Mutual partial inductance of two adjacent fingers of a thick-copper coil

Problem

A spiral coil in a copper redistribution layer has two adjacent straight fingers that belong to neighbouring turns. They are parallel, of equal length, and their ends are aligned. The data are:

length l = 500 µm
width w = 10 µm
thickness h = 15 µm
gap between facing sidewalls s = 10 µm
centre spacing d = w + s = 20 µm
sinusoidal current of amplitude I₀ = 100 mA and frequency f = 10 MHz

I want to find:

(a) the mutual partial inductance M of two filaments on the centre lines, as a formula and as a number;
(b) its form for long fingers, and its change when I double the spacing or the length;
(c) the value when the current fills the rectangular cross-sections;
(d) the contribution of this coupling to the coil inductance, and the electromotive force that one finger induces along the other.

Premises and conventions

I treat a model coil with these premises. The fields are magnetoquasistatic, so I omit retardation and displacement current. The permeability is μ₀ everywhere. The coil is a closed circuit, and no current flows in the substrate or in other conductors. Within each finger the current runs along the length and is uniform over the cross-section; in (a) and (b) I concentrate it on the centre line.

The x axis runs along the fingers, y across their width and z through their thickness. Both fingers occupy 0 ≤ x ≤ l, with centre lines at y = 0 and y = d in the plane z = 0. I count both currents positive along +x.

Solution

(a) The filament formula

In the Coulomb gauge, with the potential vanishing at infinity, a current density J produces the vector potential and magnetic energy

A(r) = (μ₀/4π) ∫ J(r′)/|r − r′| dV′,   W = ½ ∫ J·A dV.

I divide the coil into segments carrying currents Iᵢ. The energy then splits into pairs, W = ½ Σᵢ Σⱼ Mᵢⱼ Iᵢ Iⱼ, with

Mᵢⱼ = [μ₀/(4π Iᵢ Iⱼ)] ∫∫ Jᵢ(r)·Jⱼ(r′)/|r − r′| dV dV′.   (1)

This defines the partial inductances and shows that Mᵢⱼ = Mⱼᵢ. For a filament, J dV becomes the current times the line element. My two line elements are parallel, so (1) becomes the Neumann double integral

M = (μ₀/4π) ∫₀ˡ ∫₀ˡ dx₁ dx₂ / √((x₁ − x₂)² + d²).   (2)

The integrand depends on the positions through u = x₁ − x₂. At fixed u, with |u| ≤ l, the coordinate x₂ covers an interval of length l − |u|. The integrand is even in u, so

M = (μ₀/2π) ∫₀ˡ (l − u) du / √(u² + d²).

An antiderivative is l asinh(u/d) − √(u² + d²). Taking it between 0 and l gives

M = (μ₀/2π) [l asinh(l/d) − √(l² + d²) + d],

or, with the length factored out,

M = (μ₀l/2π) [asinh(l/d) − √(1 + d²/l²) + d/l].   (3)

The bracket is a pure number, and μ₀l has the unit (H/m) × m = H. For my fingers l/d = 25, and the prefactor is

μ₀l/2π = 0.200 nH/mm × 0.500 mm = 100.0 pH.

The bracket is

3.9124 − 1.0008 + 0.0400 = 2.9516,

so M = 295.2 pH.

I check (3) against a magnetic flux. In the plane z = 0, at y > 0, filament 1 contributes

Aₓ = (μ₀I₁/4π) [asinh(x/y) + asinh((l − x)/y)].

By (2), the integral of Aₓ along filament 2 is MI₁. Consider the strip 0 ≤ x ≤ l, y ≥ d. Its two sides are perpendicular to A, and A vanishes at its far end, so by Stokes' theorem MI₁ must equal the flux through it. The field normal to the strip is

B = −∂Aₓ/∂y = (μ₀I₁/4πy) [x/√(x² + y²) + (l − x)/√((l − x)² + y²)].

Integrating over x gives a flux per unit y of (μ₀I₁/2π)[√(l² + y²)/y − 1]. Differentiating (3) with respect to the spacing gives

M′(d) = −(μ₀/2π) [√(l² + d²)/d − 1].   (4)

Thus the flux and MI₁ have the same derivative with respect to d. Both vanish as d → ∞, since (2) implies 0 < M < μ₀l²/(4πd). They are therefore equal. Equation (4) also shows that M falls monotonically with spacing.

(b) Long fingers and scaling

For small ε = d/l, I expand asinh(1/ε) = ln(2/ε) + ε²/4 + O(ε⁴) and √(1 + ε²) = 1 + ε²/2 + O(ε⁴). Then

M = (μ₀l/2π) [ln(2l/d) − 1 + d/l − d²/(4l²) + O(d⁴/l⁴)].   (5)

The first two terms give 291.2 pH, which is 1.3 % below (3). Adding d/l leaves an excess of 0.040 pH.

The centre spacing d runs in the plot from w, where the fingers would touch, up to l, and I compare (3) with the first two and the first three terms of (5) at fixed l = 500 µm. Near my spacing of 20 µm the curves almost coincide, and M falls nearly linearly with ln d. As d grows, the two-term form drops increasingly below (3) and turns negative beyond d = 2l/e = 368 µm, while the three-term form stays above (3) and closer to it.

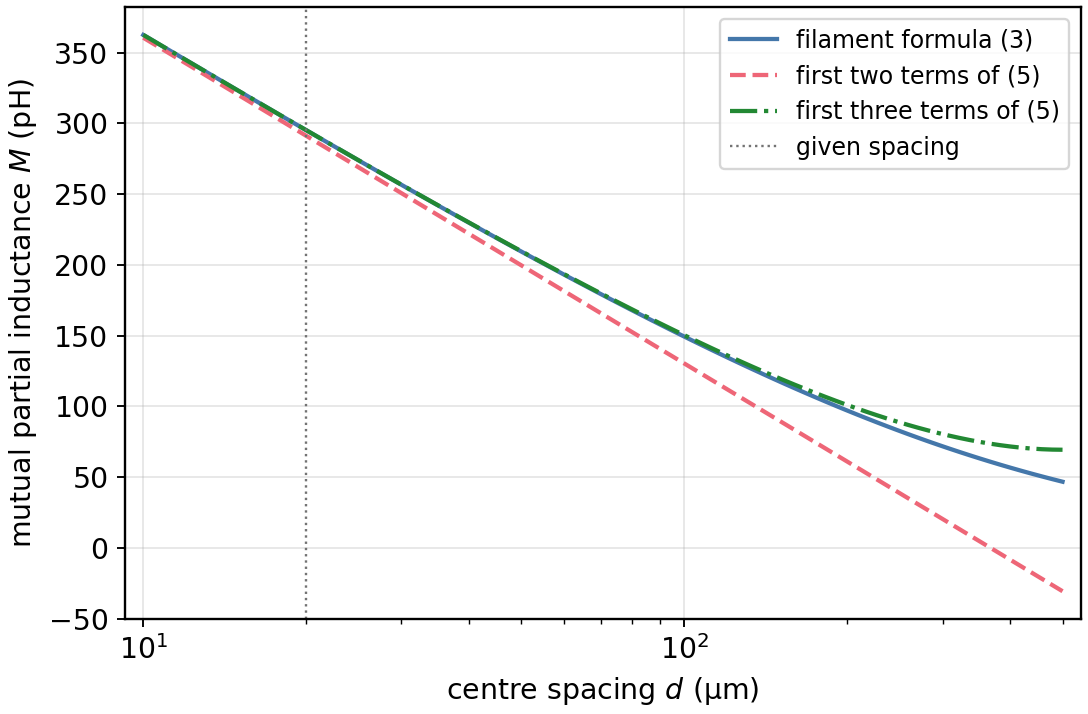

Doubling the spacing in (3) gives 229.7 pH, a drop of 22 %. Equation (5) explains the size of this change: to first order in d/l the drop is (μ₀l/2π)(ln 2 − d/l) = 65 pH.

Doubling the length at the original spacing gives 725.0 pH, or 2.46 times M. The factor exceeds 2 because, when I cut each doubled finger into halves, the integral (2) contains two aligned pairs and two diagonally offset pairs. Each aligned pair gives M. Each offset pair has a positive integrand and gives half of the remainder, 67.3 pH.

(c) The rectangular cross-sections

With the uniform current density I/(wh), equation (1) is the average of the filament formula over one point in each cross-section. Every such pair of filaments is parallel and aligned, so (3) applies with d replaced by their distance ρ.

I write the coordinate differences of the two points as d + wp along y and hq along z, where p and q lie between −1 and 1. The interval argument used for u gives them the weights 1 − |p| and 1 − |q|. The mutual partial inductance of the bars is then

M_bar = ∫₋₁¹ ∫₋₁¹ (1 − |p|)(1 − |q|) M(ρ) dp dq,   (6)

ρ = √((d + wp)² + (hq)²).

Numerical integration gives M_bar = 292.8 pH, which is 0.80 % below the centre-line value.

To understand the sign, I expand to second order in the offsets:

M(ρ) ≈ M(d) + M′(d) [wp + h²q²/(2d)] + ½ M″(d) w²p².

The weighted mean of p is zero, and those of p² and q² are both 1/6. Hence

M_bar ≈ M(d) + (w²/12) M″(d) + (h²/(12d)) M′(d),   (7)

where differentiating (4) gives

M″(d) = (μ₀/2π) l²/(d² √(l² + d²)).

Since M″ is positive and M′ is negative, at this order and at fixed centre spacing d the finite width adds to the centre-line value M(d) and the finite thickness subtracts from it. Both corrections have the unit H, because M′ is in H/m and M″ in H/m². With my data,

M_bar ≈ (295.16 + 2.08 − 4.50) pH = 292.74 pH.

The thickness term is the larger in magnitude, and the sum differs from the numerical integral (6) by 0.06 pH.

(d) Coil inductance and induced electromotive force

All segments of the coil are in series, and I define its inductance L by W = ½LI². The pair appears twice in the double sum for W, so its mutual energy is M_bar I₁I₂. Neighbouring turns on the same side of a spiral carry I₁ = I₂ = I, and the coupling contributes

ΔL = 2M_bar = 0.586 nH.

If the same fingers were connected as a hairpin, I₁ = −I₂ and the contribution would be −2M_bar.

The induced electric field is −∂A/∂t. I integrate the part due to finger 1 along finger 2 and average over the cross-section of finger 2. By (1), the result is −M_bar dI₁/dt, which is the electromotive force that finger 1 induces along finger 2. For I₁ = I₀ sin(2πft) it equals −V₀ cos(2πft), with

V₀ = 2πf M_bar I₀ = 6.28 × 10⁷ s⁻¹ × 0.293 nH × 0.100 A = 1.84 mV,

where I used H·A/s = V.